\section*{Current at a stepped electrode with adatom surface diffusion}

Straight parallel steps stand a distance $2x_0$ apart on a metal electrode. They bound flat terraces, one of which occupies $-x_0<x<x_0$. Metal ions of charge number $z$ are discharged on the terraces, and the adatoms so formed diffuse to the steps, which hold the adatom concentration at its equilibrium value. The mean steady current density is
\begin{equation}
\bar\imath = i_{\mathrm{BV}}\,\frac{\tanh\lambda}{\lambda},\qquad \lambda=\frac{x_0}{L},
\label{eq:result}
\end{equation}
with
\begin{equation}
i_{\mathrm{BV}}=i_0\left[e^{\alpha f}-e^{-(1-\alpha)f}\right],\qquad
L^2=\frac{zFD_sc_0}{i_0\,e^{-(1-\alpha)f}},\qquad f=\frac{zF\eta}{RT}.
\label{eq:defs}
\end{equation}

\paragraph{On signs and symbols.} Cathodic current counts as positive, and $\eta>0$ is the magnitude of the cathodic overpotential. The transfer coefficient $\alpha$ belongs to the reduction, with $0<\alpha<1$. The surface diffusion coefficient is $D_s$. The concentration $c$ is an amount of adatoms per area, and $c_0$ is its value in equilibrium with the crystal. The exchange current density $i_0$ refers to a terrace with $c=c_0$ at $\eta=0$.

\paragraph{On ``Butler--Volmer value''.} Discharge and dissolution are taken as one-step reactions that transfer $z$ electrons. Per unit area, adatoms arrive at the rate $J$ and dissolve at the rate $kc$, where
\begin{equation}
J=\frac{i_0}{zF}\,e^{\alpha f},\qquad k=\frac{i_0}{zFc_0}\,e^{-(1-\alpha)f}.
\label{eq:rates}
\end{equation}
The local current density is therefore $i(x)=zF[J-kc(x)]$. Setting $c=c_0$ gives
\begin{equation}
zF(J-kc_0)=i_{\mathrm{BV}}.
\label{eq:bv}
\end{equation}
Thus $i_{\mathrm{BV}}$ is the current density of a terrace whose adatom concentration has stayed at $c_0$. The ion concentration next to the electrode is taken as fixed, so it does not appear separately.

\paragraph{On the exponent in $L$.} Although the net process is deposition, $L$ contains the exponent of dissolution. From (\ref{eq:defs}) and (\ref{eq:rates}),
\begin{equation}
L^2=\frac{D_s}{k}.
\label{eq:Lk}
\end{equation}
The quantity $1/k$ is the mean time an adatom would spend on an unbounded terrace before it dissolves.  A larger $\eta$ lowers $k$ and so lengthens $L$.

\paragraph{On ``equilibrium steps''.} The adatom is taken as neutral, so its exchange with a step site moves no charge across the interface. The equilibrium condition for this exchange equates the chemical potentials of adatom and crystal, and neither is taken to depend on $\eta$. Fast exchange at the step then gives
\begin{equation}
c(\pm x_0)=c_0
\label{eq:bc}
\end{equation}
at every $\eta$. The steps are treated as lines at rest, and no ion is discharged directly into them.

\section*{First derivation: the concentration profile}

\paragraph{On the balance of a strip.} The diffusion flux is $-D_s\,dc/dx$. A strip of width $dx$ gains $D_s(d^2c/dx^2)\,dx$ by diffusion, $J\,dx$ by discharge and $-kc\,dx$ by dissolution. In the steady state the sum is zero:
\begin{equation}
D_s\frac{d^2c}{dx^2}+J-kc=0.
\label{eq:ode}
\end{equation}
Division by $k$ gives
\begin{equation}
L^2\frac{d^2c}{dx^2}=c-c_\infty,\qquad c_\infty=\frac{J}{k}=c_0e^{f}.
\label{eq:scaled}
\end{equation}
The concentration $c_\infty$ is the one at which discharge and dissolution balance without any diffusion.

\paragraph{On the solution.} The difference $c-c_\infty$ is a combination of $\cosh(x/L)$ and $\sinh(x/L)$. The two edges carry the same condition, so the odd part vanishes. Condition (\ref{eq:bc}) fixes the remaining coefficient:
\begin{equation}
c(x)=c_\infty-(c_\infty-c_0)\frac{\cosh(x/L)}{\cosh\lambda}.
\label{eq:profile}
\end{equation}

\paragraph{On the local current.} Since $J=kc_\infty$, the local current density is $zFk(c_\infty-c)$. Inserting (\ref{eq:profile}) leaves the prefactor $zFk(c_\infty-c_0)=zF(J-kc_0)$, which is $i_{\mathrm{BV}}$ by (\ref{eq:bv}). Hence
\begin{equation}
i(x)=i_{\mathrm{BV}}\frac{\cosh(x/L)}{\cosh\lambda}.
\label{eq:local}
\end{equation}
The current density equals $i_{\mathrm{BV}}$ at the edges and is smallest at the middle, where adatoms accumulate and dissolution is strongest.

\paragraph{On the average.} The mean over the terrace is
\begin{equation}
\bar\imath=\frac{1}{2x_0}\int_{-x_0}^{x_0}i(x)\,dx
=\frac{i_{\mathrm{BV}}}{2x_0}\,\frac{2L\sinh\lambda}{\cosh\lambda}
=i_{\mathrm{BV}}\frac{\tanh\lambda}{\lambda},
\label{eq:average}
\end{equation}
which is (\ref{eq:result}).

\paragraph{On the factor of two.} The same current follows from the flux at the edges. At $x=x_0$ the outward flux is
\begin{equation}
-D_s\left.\frac{dc}{dx}\right|_{x_0}=\frac{D_s(c_\infty-c_0)}{L}\tanh\lambda .
\label{eq:flux}
\end{equation}
A terrace of width $2x_0$ has two such edges, so the mean current density is $2zF$ times this flux divided by $2x_0$. With $D_s=kL^2$ this is again (\ref{eq:average}). If $s$ denotes the full spacing between steps, then $\lambda=s/(2L)$.

\section*{Second derivation: the fate of each adatom}

\paragraph{On counting.} In this derivation no steady profile is solved for. Each adatom is an independent Brownian walker that dissolves with probability $k\,dt$ in any time $dt$. Let $P$ be the probability that an adatom discharged at a random place on the terrace reaches a step before it dissolves. Adatoms that go from solution to a step contribute $JP$ to the net deposition rate per area. Adatoms that return to solution contribute nothing. Let $E$ be the rate per area at which atoms released by the steps dissolve. Then
\begin{equation}
\bar\imath=zF(JP-E).
\label{eq:count}
\end{equation}

\paragraph{On the atoms that leave the steps.} The walkers are independent, so $E$ depends on $k$, $D_s$, $x_0$ and $c_0$ but not on $J$. It can therefore be found at a convenient arrival rate. Keep $k$ at its actual value and imagine the arrival rate $J'=kc_0$. The uniform concentration $c_0$ is then steady: discharge balances dissolution everywhere, and the edges are already at $c_0$. The net current of this state is zero, so (\ref{eq:count}) requires $J'P-E=0$, or
\begin{equation}
E=kc_0P.
\label{eq:E}
\end{equation}
Inserting this into (\ref{eq:count}) and using (\ref{eq:bv}) gives
\begin{equation}
\bar\imath=zF(J-kc_0)P=i_{\mathrm{BV}}P.
\label{eq:capture}
\end{equation}
The correction factor is thus a capture probability.

\paragraph{On survival without dissolution.} Switch dissolution off for the moment, and let $S(t)$ be the probability that a walker started at a random place has not reached a step by time $t$. Its position density $p(x,t)$ obeys
\begin{equation}
\frac{\partial p}{\partial t}=D_s\frac{\partial^2p}{\partial x^2},\qquad p(\pm x_0,t)=0,\qquad p(x,0)=\frac{1}{2x_0}.
\label{eq:walk}
\end{equation}
The even modes that vanish at the edges are $\cos q_nx$ with $q_n=(n+\tfrac12)\pi/x_0$ and $n=0,1,2,\dots$ Their integral and norm are
\begin{equation}
\int_{-x_0}^{x_0}\cos q_nx\,dx=\frac{2(-1)^n}{q_n},\qquad
\int_{-x_0}^{x_0}\cos^2q_nx\,dx=x_0 .
\label{eq:modes}
\end{equation}
Projection of the initial density gives the coefficient $(-1)^n/(x_0^2q_n)$ for mode $n$. Integration of $p$ over the terrace then yields
\begin{equation}
S(t)=\sum_{n=0}^{\infty}\frac{2}{x_0^2q_n^2}\,e^{-D_sq_n^2t}.
\label{eq:S}
\end{equation}
The weights sum to one, as $S(0)=1$ demands.

\paragraph{On adding dissolution.} A walker reaches a step between $t$ and $t+dt$ with probability $-S'(t)\,dt$. It has escaped dissolution until then with the independent probability $e^{-kt}$. Therefore
\begin{equation}
P=\int_0^\infty e^{-kt}\,[-S'(t)]\,dt
=\sum_{n=0}^{\infty}\frac{2}{x_0^2q_n^2}\,\frac{D_sq_n^2}{k+D_sq_n^2}.
\label{eq:P}
\end{equation}
All terms are positive, so sum and integral may be exchanged. With $k=D_s/L^2$ the factors $q_n^2$ and $D_s$ cancel:
\begin{equation}
P=\sum_{n=0}^{\infty}\frac{2}{\lambda^2+(n+\frac12)^2\pi^2}.
\label{eq:sum}
\end{equation}

\paragraph{On summing the series.} Euler's product for the hyperbolic cosine, valid for every real $\lambda$, is
\begin{equation}
\cosh\lambda=\prod_{n=0}^{\infty}\left[1+\frac{\lambda^2}{(n+\frac12)^2\pi^2}\right].
\label{eq:product}
\end{equation}
Its logarithmic derivative is
\begin{equation}
\tanh\lambda=\sum_{n=0}^{\infty}\frac{2\lambda}{\lambda^2+(n+\frac12)^2\pi^2}.
\label{eq:tanh}
\end{equation}
Comparison with (\ref{eq:sum}) gives $P=\tanh\lambda/\lambda$, and (\ref{eq:capture}) becomes (\ref{eq:result}).

\section*{Fast charge exchange}

\paragraph{On ``fast''.} Charge exchange is fast here when $\lambda\gg1$, that is, when an adatom at a typical place on the terrace dissolves long before it could diffuse to a step. As $\lambda\to\infty$, $\tanh\lambda\to1$ and
\begin{equation}
\bar\imath\to i_{\mathrm{BV}}\frac{L}{x_0}
=\frac{\sqrt{zFD_sc_0i_0}}{x_0}\,e^{-(1-\alpha)f/2}\left(e^{f}-1\right).
\label{eq:fast}
\end{equation}
At fixed $\eta$ the current then grows as $\sqrt{i_0}$, because a larger $i_0$ raises $i_{\mathrm{BV}}$ in proportion and shortens $L$ as $1/\sqrt{i_0}$. At a distance $s$ from an edge, (\ref{eq:local}) tends to $i_{\mathrm{BV}}e^{-s/L}$. Each edge thus collects the current of a band of width $L$ that works at the full density $i_{\mathrm{BV}}$.

\paragraph{On small overpotentials.} To first order in $f$, $i_{\mathrm{BV}}=i_0f$, and $\lambda$ may be replaced by its value $\lambda_0$ at $\eta=0$. The resistance for unit area is then
\begin{equation}
\frac{\eta}{\bar\imath}=\frac{RT}{zFi_0}\,\lambda_0\coth\lambda_0,\qquad
\lambda_0=x_0\sqrt{\frac{i_0}{zFD_sc_0}} .
\label{eq:resistance}
\end{equation}
The first factor is the resistance of charge transfer with $c=c_0$ everywhere, and $\lambda_0\coth\lambda_0$ is the increase due to surface diffusion.

\paragraph{On raising the overpotential.} The derivative
\begin{equation}
\frac{d}{d\lambda}\frac{\tanh\lambda}{\lambda}=\frac{2\lambda-\sinh2\lambda}{2\lambda^2\cosh^2\lambda}
\label{eq:slope}
\end{equation}
is negative for $\lambda>0$, since $\sinh2\lambda>2\lambda$. A larger $\eta$ lengthens $L$ and lowers $\lambda$, so the factor rises towards one. Within the model, surface diffusion restricts the current most strongly near equilibrium.

\paragraph{On numbers.} Take a model wiring metal deposited from divalent ions ($z=2$) at 298 K, with $x_0$ equal to 100 nm. The assumed parameters are $\alpha$ = 0.5, $i_0$ = 0.1 A/cm$^2$, $D_s$ = 10⁻⁶ cm$^2$/s and an equilibrium adatom density $N_Ac_0$ of 10¹² cm$^{-2}$. They give $\lambda_0$ = 5.59. The charge-transfer resistance 0.128 $\Omega\,$cm$^2$ is raised by surface diffusion to 0.717 $\Omega\,$cm$^2$. For three overpotentials the model gives the following values.

\begin{center}
\begin{tabular}{ccccccc}
$\eta$ (V) & $L$ (nm) & $\lambda$ & $\tanh\lambda/\lambda$ & $i_{\mathrm{BV}}$ (A/cm$^2$) & $\bar\imath$ (A/cm$^2$) & $c(0)/c_0$\\
\hline
0.005 & 19.7 & 5.07 & 0.197 & 0.0392 & 0.00773 & 1.47\\
0.02 & 26.4 & 3.78 & 0.264 & 0.172 & 0.0454 & 4.58\\
0.06 & 57.6 & 1.74 & 0.541 & 1.02 & 0.555 & 70.8
\end{tabular}
\end{center}

The last column is (\ref{eq:profile}) at the middle of the terrace. The factor in the fourth column rises with overpotential, as (\ref{eq:slope}) requires.

The mean current density follows the fast-exchange limit (\ref{eq:fast}) at low overpotential and approaches $i_{\mathrm{BV}}$ at high overpotential. The two limiting curves cross at $\lambda=1$, here at $\eta$ = 0.0884 V, and $\bar\imath$ stays below both. All three current densities are plotted against $\eta$ for the model metal, with $x_0$ = 100 nm, $T$ = 298 K and $\alpha$, $i_0$, $D_s$ and $c_0$ held at the values assumed above.

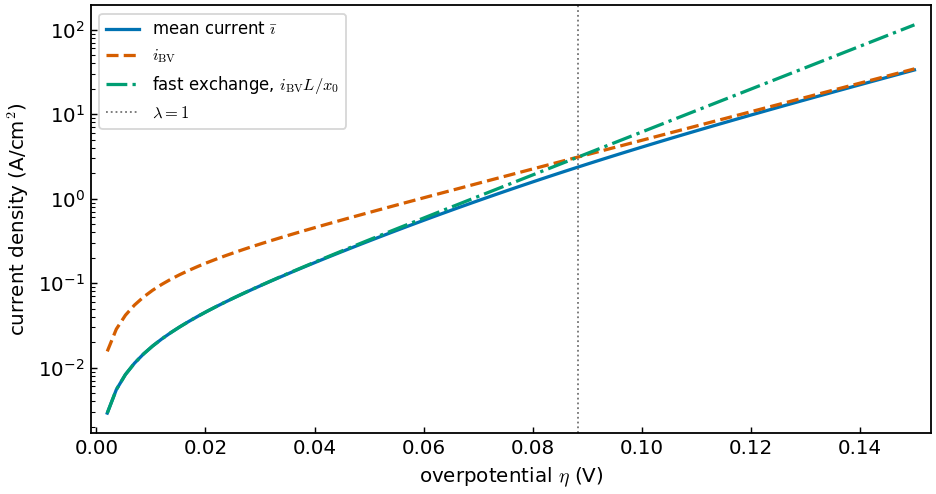

\section*{What each route assumes}

\paragraph{Shared premises.} Both routes take straight, evenly spaced steps at rest, a uniform potential and ion concentration along the surface, and a steady state. Both use the one-step rates (\ref{eq:rates}), neutral adatoms, a constant $D_s$, the edge condition (\ref{eq:bc}) and no direct discharge at the steps.

\paragraph{First route.} The profile method needs a mean concentration that obeys the linear balance (\ref{eq:ode}). It makes no statement about the path or lifetime of a single adatom. In return it yields the current density at each point of the terrace.

\paragraph{Second route.} The counting method needs more detail: independent walkers, Brownian motion and a dissolution probability that does not depend on an adatom's age. It also uses the zero-current state at $J'=kc_0$ to count the atoms released by the steps. In return it identifies $\tanh\lambda/\lambda$ as the probability that a discharged atom is built into the crystal before it dissolves.